Dear colleague,

The formula you apply to carbon dioxide in near-critical water,
\begin{equation}
V_2^\infty = v_1\,(1+\kappa A),\qquad A=\left(\frac{\partial P}{\partial x}\right)_{T,\rho}\Big|_{x=0},
\end{equation}
assumes that the solute is infinitely dilute. Below I trace where that assumption enters, derive the first correction at finite mole fraction, and evaluate it for a model mixture.

\textbf{Conventions.} Water is component 1 and carbon dioxide component 2, with mole fraction $x$. Volumes, enthalpies and the Helmholtz energy $a$ are per molecule, and $v=1/\rho$. The pure solvent has volume $v_1$, isothermal compressibility $\kappa$ and thermal expansivity $\alpha$. Subscripts on $P$ denote partial derivatives in the variables $(T,v,x)$; $v_x$ and $v_{xx}$ are derivatives at fixed $T$ and $P$. The subscript $c$ marks the critical point of the solvent.

\textbf{What $A$ is.} Let $C_{ij}$ be the volume integral of the direct correlation function. From $(\partial P/\partial\rho_i)_T=kT(1-\sum_j\rho_jC_{ij})$ one obtains, at $x=0$,
\begin{equation}
A=\rho\left(\frac{\partial P}{\partial\rho_2}-\frac{\partial P}{\partial\rho_1}\right)=\rho^2kT\,(C_{11}-C_{12}).
\end{equation}
At the solvent's critical point $P_v=0$, and $P_T$ equals the limiting slope of the vapour-pressure curve. Differentiating $P(T,v,x)$ along the critical line, with finite slopes, then gives
\begin{equation}
A_c=\left(\frac{dP}{dx}\right)_{\rm crit}-\left(\frac{dP}{dT}\right)_{\rm sat}\left(\frac{dT}{dx}\right)_{\rm crit}.
\end{equation}

\textbf{Where infinite dilution enters.} At any composition the partial molecular volume of the solute is
\begin{equation}
V_2(x)=v+(1-x)\,v_x,\qquad v_x=-\frac{P_x}{P_v}.
\end{equation}
Setting $x=0$ replaces $-1/P_v$ by $v_1\kappa$ and $P_x$ by $A$, which yields the first formula. The compressibility in it is therefore that of pure water, although the measured solution contains solute.

Two companion results take the same limit. For the enthalpy, $(\partial h/\partial v)_{T,x}=TP_T+vP_v$. Multiplied by $v_x=v_1\kappa A$, this contributes $v_1T\alpha A-v_1A$ to $H_2^\infty$. For a smooth residual Helmholtz energy the other terms stay finite, so $H_2^\infty$ diverges as $v_1T\alpha A$.

For the distribution constant $K_D$, the limiting ratio of the solute's mole fraction in the vapour to that in the liquid, use $\mu_2-\mu_1=(\partial a/\partial x)_{T,v}$. Its volume derivative is $-P_x$. Equal chemical potentials in the two phases give
\begin{equation}
kT\ln K_D=\int_{v_l}^{v_g}A\,dv\;\longrightarrow\;\frac{2A_c(\rho_l-\rho_c)}{\rho_c^2}.
\end{equation}
The last form holds asymptotically when the two densities depart from $\rho_c$ by equal and opposite amounts to leading order.

\textbf{The first correction.} Keep $x$ finite, in one fluid phase with $P$ smooth in $v$ and $x$. Since $dV_2/dx=(1-x)v_{xx}$,
\begin{equation}
V_2(x)=V_2^\infty+x\,v_{xx}\big|_{x=0}+O(x^2).
\end{equation}
Differentiating the condition of constant pressure twice with respect to $x$ gives
\begin{equation}
v_{xx}\big|_{x=0}=v_1\kappa\left[P_{xx}+2P_{vx}v_x+P_{vv}v_x^2\right].
\end{equation}
The bracket contains $v_x$, which itself grows with $\kappa$.

To see how the correction behaves near the critical point, stay on the isobar $P=P_c$ with $\Delta T=T-T_c>0$ and $A_c>0$. Assume a classical critical point, at which $P$ has a Taylor expansion with $P_v=P_{vv}=0$ and $g=-P_{vvv}/6>0$. For $x$ of order $\Delta T$, the leading balance is
\begin{equation}
0=A_cx+P_T\,\Delta T-g\,(v-v_c)^3 .
\end{equation}
Thus $v-v_c$ is of order $\Delta T^{1/3}$, and the dropped terms are of order $\Delta T^{4/3}$. Solving for $v$ and differentiating gives
\begin{equation}
v_x=\frac{A_c}{3g^{1/3}}\,(P_T\Delta T+A_cx)^{-2/3}.
\end{equation}
As $\Delta T\to0$ at $x=0$, $v_x$ dominates $V_2^\infty$, so the relative first correction becomes
\begin{equation}
\frac{x\,v_{xx}}{V_2^\infty}\;\longrightarrow\;-\frac{2}{3}\,\frac{A_c\,x}{P_T\,\Delta T}.
\end{equation}
On this isobar, adding solute acts like raising the temperature by $A_cx/P_T$. Infinite dilution therefore requires $x\ll P_T\Delta T/A_c$, a bound that shrinks to zero at the critical point. The order of limits matters: at $\Delta T=0$ and small positive $x$, $v_x$ is finite and varies as $x^{-2/3}$.

\textbf{How large it is.} As a model of the mixture I take the van der Waals equation
\begin{equation}
P=\frac{kT}{v-b}-\frac{a_m}{v^2},
\end{equation}
with $b=(1-x)b_1+xb_2$ and $a_m=(1-x)^2a_{11}+2x(1-x)a_{12}+x^2a_{22}$. The assumed solvent constants are $T_c=650$ K and $P_c=22$ MPa; they fix $v_c=3kT_c/(8P_c)$, $b_1=v_c/3$ and $a_{11}=3P_cv_c^2$. The assumed solute ratios are $b_2/b_1=1.4$, $a_{12}/a_{11}=0.6$ and $a_{22}/a_{11}=0.7$. All results below belong to this model.

At the critical point $P_T=4P_c/T_c$ and
\begin{equation}
A_c=P_c\left[2\left(\frac{b_2}{b_1}-1\right)+6\left(1-\frac{a_{12}}{a_{11}}\right)\right],
\end{equation}
which is 70.4 MPa. The table takes $P=P_c$ and $x=0.002$. Its third column is the fractional drop $-x\,v_{xx}/V_2^\infty$, with every derivative evaluated at the actual temperature and density. The fourth is the drop $1-V_2(x)/V_2^\infty$ obtained by solving the equation of state at finite $x$.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $V_2^\infty$ (cm$^3$/mol) & first correction (\%) & full drop (\%)\\
\hline
655 & 1140 & 10.6 & 9.15\\
660 & 797 & 4.84 & 4.49\\
670 & 584 & 2.15 & 2.07
\end{tabular}
\end{center}

The drop grows as the temperature approaches $T_c$. At 660 K the asymptotic expression gives 6.93\%, against 4.84\% from the complete first-order term. At that temperature the first correction reaches 1\% of $V_2^\infty$ at $x=4.1 \times 10^{-4}$.

For your analysis, this means extrapolating $V_2$ to $x=0$ separately at each temperature and pressure before extracting $A$ from
\begin{equation}
A=\frac{V_2^\infty/v_1-1}{\kappa}.
\end{equation}
If the value at finite $x$ is inserted instead, the inferred $A$ is too low by $\left[V_2^\infty-V_2(x)\right]/(v_1\kappa)$. In the model at 660 K and $x=0.002$, that error is 5.38\% of $A$.

The mole fraction $x$ is varied at fixed $P=P_c$ in the model mixture, with $V_2(x)$ from the full equation of state at 655 K, 660 K and 670 K, and the first-order line $V_2^\infty+x\,v_{xx}|_{x=0}$ at 655 K. The closer the temperature is to $T_c$, the more steeply $V_2$ falls from its value at $x=0$. The first-order line starts with the same slope as the full curve and then drops below it.

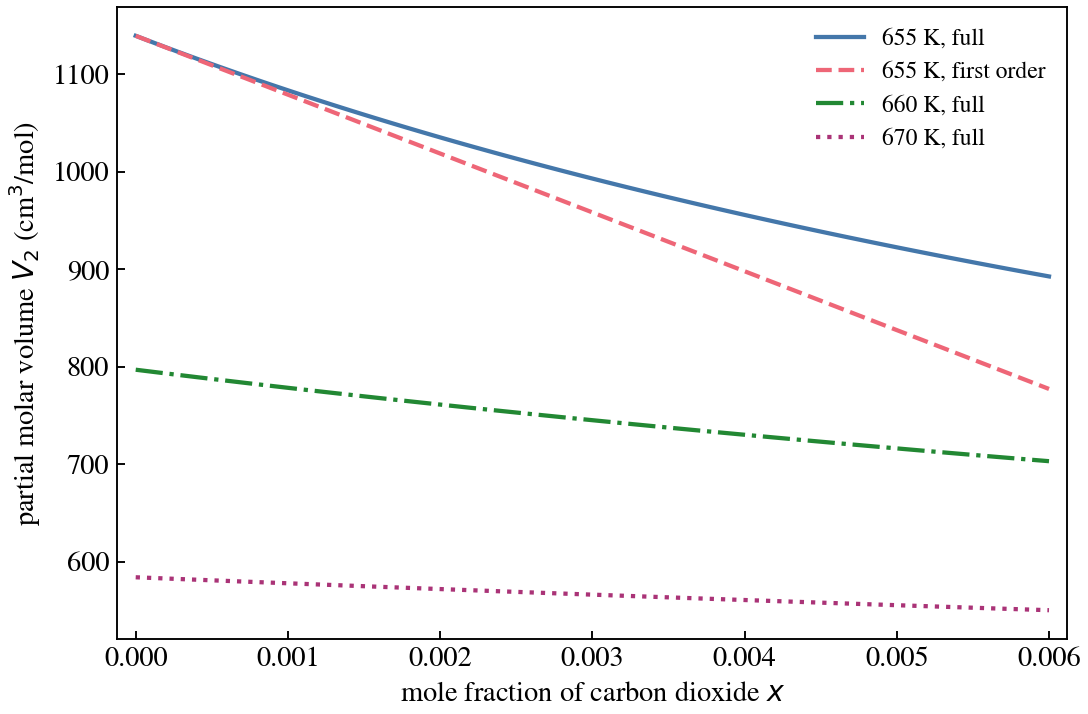

